\section{Decay of a sinusoidal surface profile by four parallel mechanisms}

A solid fills the half-space $z<h(x,t)$ below the surface
\begin{equation}
h(x,t)=a(t)\cos kx,\qquad k=\frac{2\pi}{\lambda},\qquad ak\ll 1 .
\label{eq:profile}
\end{equation}
The surface motion is calculated to first order in $a$. The surface energy $\gamma$ per area is isotropic and uniform, the temperature $T$ is uniform, and $k_B$ is Boltzmann's constant, distinct from the wavenumber $k$. Each atom occupies the volume $\Omega$. Curvature $K$ is positive on a ridge. Chemical potentials $\mu$ are per atom and are measured from the value at a flat surface.

The surface moves because the solid flows with velocity $\mathbf u$ and because atoms arrive or leave. Let $J_z$ be the upward diffusion flux in the solid, $j_v$ the net flux into the vapour (both per area and time), and $J_s$ the flux along the surface (per length and time). Conservation of volume gives, to first order,
\begin{equation}
\frac{\partial h}{\partial t}=u_z+\Omega\left(J_z-j_v-\frac{\partial J_s}{\partial x}\right)_{z=0}.
\label{eq:balance}
\end{equation}
Problems 2 to 5 evaluate these terms one at a time, and Problem 6 adds them.

\subsection*{Problem 1: the driving potential}
Find the chemical potential of an atom at the surface and the mean excess surface energy per projected area.

\paragraph{Solution.} Per unit length along $y$, the surface energy of one period is
\begin{equation}
E=\gamma\int_0^{\lambda}\sqrt{1+h_x^2}\,dx ,
\end{equation}
where subscripts $x$ denote derivatives. Under a periodic variation $\delta h$, integration by parts gives
\begin{equation}
\delta E=\int_0^{\lambda}\gamma K\,\delta h\,dx,\qquad
K=-\frac{\partial}{\partial x}\frac{h_x}{\sqrt{1+h_x^2}} .
\end{equation}
The integral of $\delta h$ is the added volume per unit length along $y$. Adding one atom adds the volume $\Omega$, so its energy changes by $\gamma\Omega K$ relative to a flat surface. To first order $K=-h_{xx}$, and therefore
\begin{equation}
\mu=\gamma\Omega K=\gamma\Omega k^2 a\cos kx .
\label{eq:mu}
\end{equation}
Atoms on ridges have the higher potential. Expanding the square root to second order and averaging over a period gives the excess energy
\begin{equation}
e=\frac{\gamma}{2}\,\overline{h_x^2}=\frac{\gamma k^2a^2}{4}.
\label{eq:energy}
\end{equation}

\subsection*{Problem 2: evaporation and condensation}
The solid is in contact with its monatomic ideal vapour, whose pressure $p_0$ is the equilibrium pressure over a flat surface. The atoms have mass $m$, every arriving atom condenses, and the mean free path in the vapour is much longer than $\lambda$. Find the decay rate when this mechanism acts alone.

\paragraph{Solution.} A vapour at pressure $p$ has $p/k_BT$ atoms per volume. With the Maxwell distribution of the velocity $v$ towards the surface, the arrival flux is
\begin{equation}
\frac{p}{k_BT}\int_0^\infty v\sqrt{\frac{m}{2\pi k_BT}}\;e^{-mv^2/2k_BT}\,dv=\frac{p}{\sqrt{2\pi m k_BT}} .
\label{eq:hk}
\end{equation}
A surface with potential $\mu$ is in equilibrium with vapour at $p_0e^{\mu/k_BT}$. In that equilibrium emission balances arrival, so the surface emits the flux \eqref{eq:hk} taken at this pressure. The arriving vapour has pressure $p_0$. Exchange between facing parts of the profile does not change the arrival flux to first order, because both the solid angle they subtend and their excess emission are of first order. For $|\mu|\ll k_BT$ the net flux is
\begin{equation}
j_v=\frac{p_0\left(e^{\mu/k_BT}-1\right)}{\sqrt{2\pi mk_BT}}
\simeq\frac{p_0}{\sqrt{2\pi mk_BT}}\,\frac{\mu}{k_BT}.
\end{equation}
Inserting \eqref{eq:mu} into $\partial h/\partial t=-\Omega j_v$ gives
\begin{equation}
\dot a=-Ak^2a,\qquad
A=\frac{p_0\gamma\Omega^2}{(2\pi m)^{1/2}(k_BT)^{3/2}} .
\label{eq:A}
\end{equation}

\subsection*{Problem 3: surface diffusion}
There are $\nu$ mobile atoms per surface area with diffusivity $D_s$ and mobility $D_s/k_BT$. Both $\nu$ and $D_s$ are uniform. Find the decay rate when atoms move along the surface alone.

\paragraph{Solution.} The force on an atom is $-\partial\mu/\partial x$ to first order, since arc length and $x$ differ at second order. Its drift velocity is mobility times force, so
\begin{equation}
J_s=-\frac{D_s\nu}{k_BT}\frac{\partial\mu}{\partial x}
=\frac{D_s\nu\gamma\Omega}{k_BT}\,k^3a\sin kx .
\end{equation}
The divergence of this flux removes atoms from the ridges and supplies the valleys. From $\partial h/\partial t=-\Omega\,\partial J_s/\partial x$,
\begin{equation}
\dot a=-Bk^4a,\qquad B=\frac{D_s\nu\gamma\Omega^2}{k_BT}.
\label{eq:B}
\end{equation}
Two powers of $k$ come from the curvature and two from the Laplacian along the surface.

\subsection*{Problem 4: volume diffusion}
Atoms diffuse through the solid with a uniform self-diffusivity $D$, defined so that the mobility is $D/k_BT$. The surface is the sole source and sink of vacancies and holds the diffusion potential at the value \eqref{eq:mu}. The field in the solid is quasi-steady and the modulation vanishes at great depth. Find the decay rate.

\paragraph{Solution.} With $1/\Omega$ atoms per volume, the flux is
\begin{equation}
\mathbf J=-\frac{D}{\Omega k_BT}\nabla\mu .
\end{equation}
The steady state without sources requires $\nabla\cdot\mathbf J=0$, hence $\nabla^2\mu=0$. The solution that matches \eqref{eq:mu} at $z=0$ and vanishes as $z\to-\infty$ is
\begin{equation}
\mu(x,z)=\gamma\Omega k^2a\,e^{kz}\cos kx .
\end{equation}
Under a ridge $\mu$ increases upward, so the flux points down, away from the surface:
\begin{equation}
J_z\big|_{z=0}=-\frac{D\gamma}{k_BT}\,k^3a\cos kx .
\end{equation}
Using $\partial h/\partial t=\Omega J_z$,
\begin{equation}
\dot a=-Ck^3a,\qquad C=\frac{D\gamma\Omega}{k_BT}.
\label{eq:C}
\end{equation}
The depth of the diffusion field is $1/k$, which supplies the third power of $k$.

\subsection*{Problem 5: viscous flow}
The solid also flows as an incompressible Newtonian medium of viscosity $\eta$. Inertia and gravity are omitted, the surface stress equals $\gamma$, and the outside pressure is taken as zero. Find the decay rate, and check it against the energy balance.

\paragraph{Solution.} The equations in the solid are $\nabla\cdot\mathbf u=0$ and $\eta\nabla^2\mathbf u=\nabla p$. Solutions with $u_z$ proportional to $\cos kx$ that vanish at great depth have $u_z=(P+Qz)e^{kz}\cos kx$. Incompressibility then fixes $u_x$, and zero shear stress at $z=0$ requires $Q=-kP$. With $P=U$,
\begin{align}
u_z&=U(1-kz)e^{kz}\cos kx, & u_x&=Ukz\,e^{kz}\sin kx,\\
p&=-2\eta kU\,e^{kz}\cos kx .
\end{align}
At $z=0$ the derivative $\partial u_z/\partial z$ vanishes. The normal stress must balance the capillary pressure,
\begin{equation}
-p+2\eta\frac{\partial u_z}{\partial z}=-\gamma K
\quad\Rightarrow\quad 2\eta kU=-\gamma k^2a .
\end{equation}
Since $\dot a=U$,
\begin{equation}
\dot a=-Fka,\qquad F=\frac{\gamma}{2\eta}.
\label{eq:F}
\end{equation}

For the check, let $e_{ij}$ be the strain rates. The dissipation per volume is $2\eta e_{ij}e_{ij}=4\eta U^2k^4z^2e^{2kz}$, which does not depend on $x$. Integration over depth gives
\begin{equation}
\int_{-\infty}^0 4\eta U^2k^4z^2e^{2kz}\,dz=\eta kU^2=\frac{\gamma^2k^3a^2}{4\eta}.
\end{equation}
By \eqref{eq:energy} the surface energy falls at the rate $-\dot e=-\gamma k^2a\dot a/2$. With \eqref{eq:F} this equals the same expression, so the released energy is the dissipated energy.

\subsection*{Problem 6: the combined law and its regimes}
The four contributions in \eqref{eq:balance} act together, each with the flux found above for the instantaneous profile. Find $a(t)$, the local exponent $n=d\ln\omega/d\ln k$ of the total rate $\omega$, and the wavelength at which surface and volume diffusion contribute equally. Then determine the largest contribution at each $k$ when $A^2<FC$ and $C^3>FB^2$.

\paragraph{Solution.} Every term in \eqref{eq:balance} is proportional to $a\cos kx$, so the profile keeps its shape and the rates add:
\begin{equation}
a(t)=a(0)e^{-\omega t},\qquad
\omega=Fk+Ak^2+Ck^3+Bk^4 .
\label{eq:omega}
\end{equation}
Differentiation gives
\begin{equation}
n=\frac{Fk+2Ak^2+3Ck^3+4Bk^4}{\omega}.
\label{eq:n}
\end{equation}
The local exponent is thus the average of 1, 2, 3 and 4, weighted by the share of each mechanism in the total rate.

Setting $Bk^4=Ck^3$ gives $k=C/B$, or
\begin{equation}
\lambda_{sv}=2\pi\frac{B}{C}=2\pi\frac{D_s\nu\Omega}{D}.
\label{eq:cross}
\end{equation}
Surface diffusion is the faster of the two for $\lambda<\lambda_{sv}$. The surface energy cancels from this wavelength. If these two mechanisms act alone, $n=7/2$ at the crossover.

For the ordering, note that $A^2<FC$ implies
\begin{equation}
Ak^2<\sqrt{(Fk)(Ck^3)} .
\end{equation}
A geometric mean does not exceed the larger of its two factors, so evaporation is not the largest contribution at any wavelength. Viscous flow and volume diffusion contribute equally at $k=\sqrt{F/C}$, that is, at
\begin{equation}
\lambda_{vf}=2\pi\sqrt{\frac{C}{F}} .
\label{eq:crossF}
\end{equation}
The condition $C^3>FB^2$ is equivalent to $\lambda_{sv}<\lambda_{vf}$. Surface diffusion is then largest for $\lambda<\lambda_{sv}$, volume diffusion for $\lambda_{sv}<\lambda<\lambda_{vf}$, and viscous flow for $\lambda>\lambda_{vf}$.

\subsection*{Problem 7: gratings on a hot metal}
Sinusoidal gratings of amplitude 10 nm are held at 1250 K on a model metal with the atomic mass of gold, 196.97 amu. The remaining parameters are assumed: $\gamma=$ 1.4 J/m$^2$, $\Omega=$ 0.017 nm$^3$, $\nu=$ 1.5 × 10¹⁹ m$^{-2}$, $D_s=$ 10⁻⁹ m$^2$/s, $D=$ 5 × 10⁻¹³ m$^2$/s, $p_0=$ 2 × 10⁻⁴ Pa and $\eta=$ 10¹⁴ Pa\,s. The premises of Problems 1 to 6 hold. Find the regimes, and the time in which gratings with periods of 1 $\mu$m, 10 $\mu$m and 100 $\mu$m lose half their amplitude.

\paragraph{Solution.} Equations \eqref{eq:F}, \eqref{eq:A}, \eqref{eq:C} and \eqref{eq:B} give the coefficients

\begin{center}
\begin{tabular}{ll}
$F$ & 7.00 × 10⁻¹⁵ m/s\\
$A$ & 2.49 × 10⁻²⁰ m$^2$/s\\
$C$ & 6.90 × 10⁻²² m$^3$/s\\
$B$ & 3.52 × 10⁻²⁸ m$^4$/s
\end{tabular}
\end{center}

They satisfy both conditions of Problem 6. From \eqref{eq:cross} and \eqref{eq:crossF},
the boundaries are $\lambda_{sv}=$ 3.20 $\mu$m and $\lambda_{vf}=$ 1.97 mm. The shortest grating therefore lies in the regime of surface diffusion, and the other two lie in that of volume diffusion.

The share of volume diffusion in $\omega$ comes close to one between $\lambda_{sv}$ and $\lambda_{vf}$, and it crosses the shares of surface diffusion and viscous flow at these two boundaries. The shares of all four mechanisms are plotted against the period at 1250 K, with the parameters of the model metal held fixed. That of evaporation stays near zero throughout.

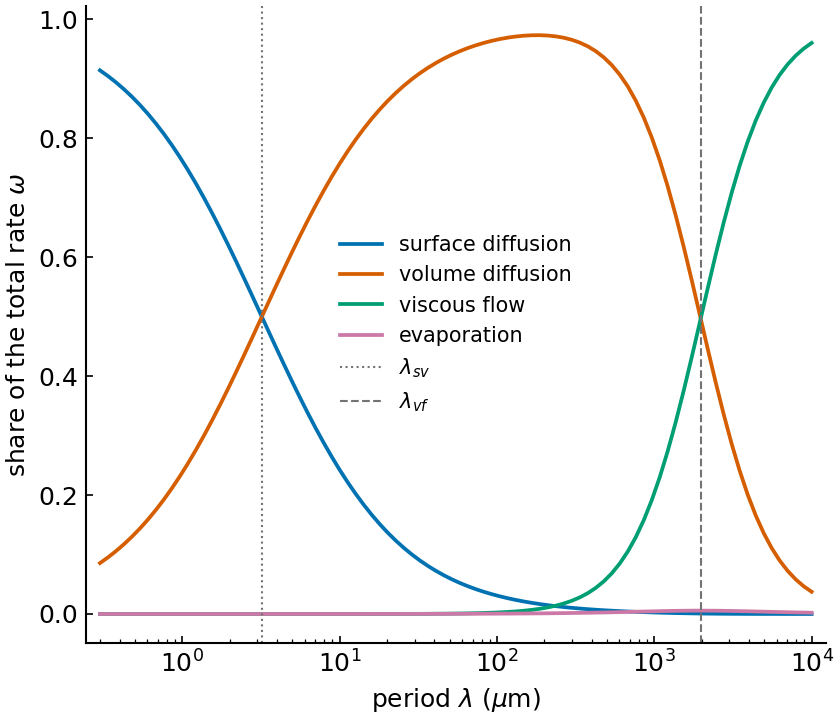

The half-life of the amplitude follows from \eqref{eq:omega} as $t_{1/2}=\ln 2/\omega$. The contributions are

\begin{center}
\begin{tabular}{lccc}
\hline
$\lambda$ ($\mu$m) & 1 & 10 & 100\\
\hline
$Fk$ (s$^{-1}$) & 4.40 × 10⁻⁸ & 4.40 × 10⁻⁹ & 4.40 × 10⁻¹⁰\\
$Ak^2$ (s$^{-1}$) & 9.83 × 10⁻⁷ & 9.83 × 10⁻⁹ & 9.83 × 10⁻¹¹\\
$Ck^3$ (s$^{-1}$) & 0.171 & 1.71 × 10⁻⁴ & 1.71 × 10⁻⁷\\
$Bk^4$ (s$^{-1}$) & 0.548 & 5.48 × 10⁻⁵ & 5.48 × 10⁻⁹\\
$\omega$ (s$^{-1}$) & 0.719 & 2.26 × 10⁻⁴ & 1.77 × 10⁻⁷\\
$t_{1/2}$ (s) & 0.964 & 3070 & 3.91 × 10⁶\\
$n$ & 3.76 & 3.24 & 3.03\\
\hline
\end{tabular}
\end{center}

The exponent $n$ moves from the surface value 4 towards the volume value 3 as the period grows across these gratings. A pure $k^4$ law fitted to the shortest grating would predict a half-life for the middle one that is too long by the factor
\begin{equation}
\left(\frac{\lambda_2}{\lambda_1}\right)^4\frac{\omega(\lambda_2)}{\omega(\lambda_1)},
\end{equation}
where $\lambda_1$ and $\lambda_2$ are the two periods. Its value is 3.14.

The two expansions are tested on the shortest grating, where both parameters are largest at the common amplitude. The initial slope is $ak=$ 0.0628, and the potential in \eqref{eq:mu} reaches $\mu/k_BT=$ 5.44 × 10⁻⁴. Both are small compared with one. The rates, regimes and half-lives are those of the model metal with the assumed parameters.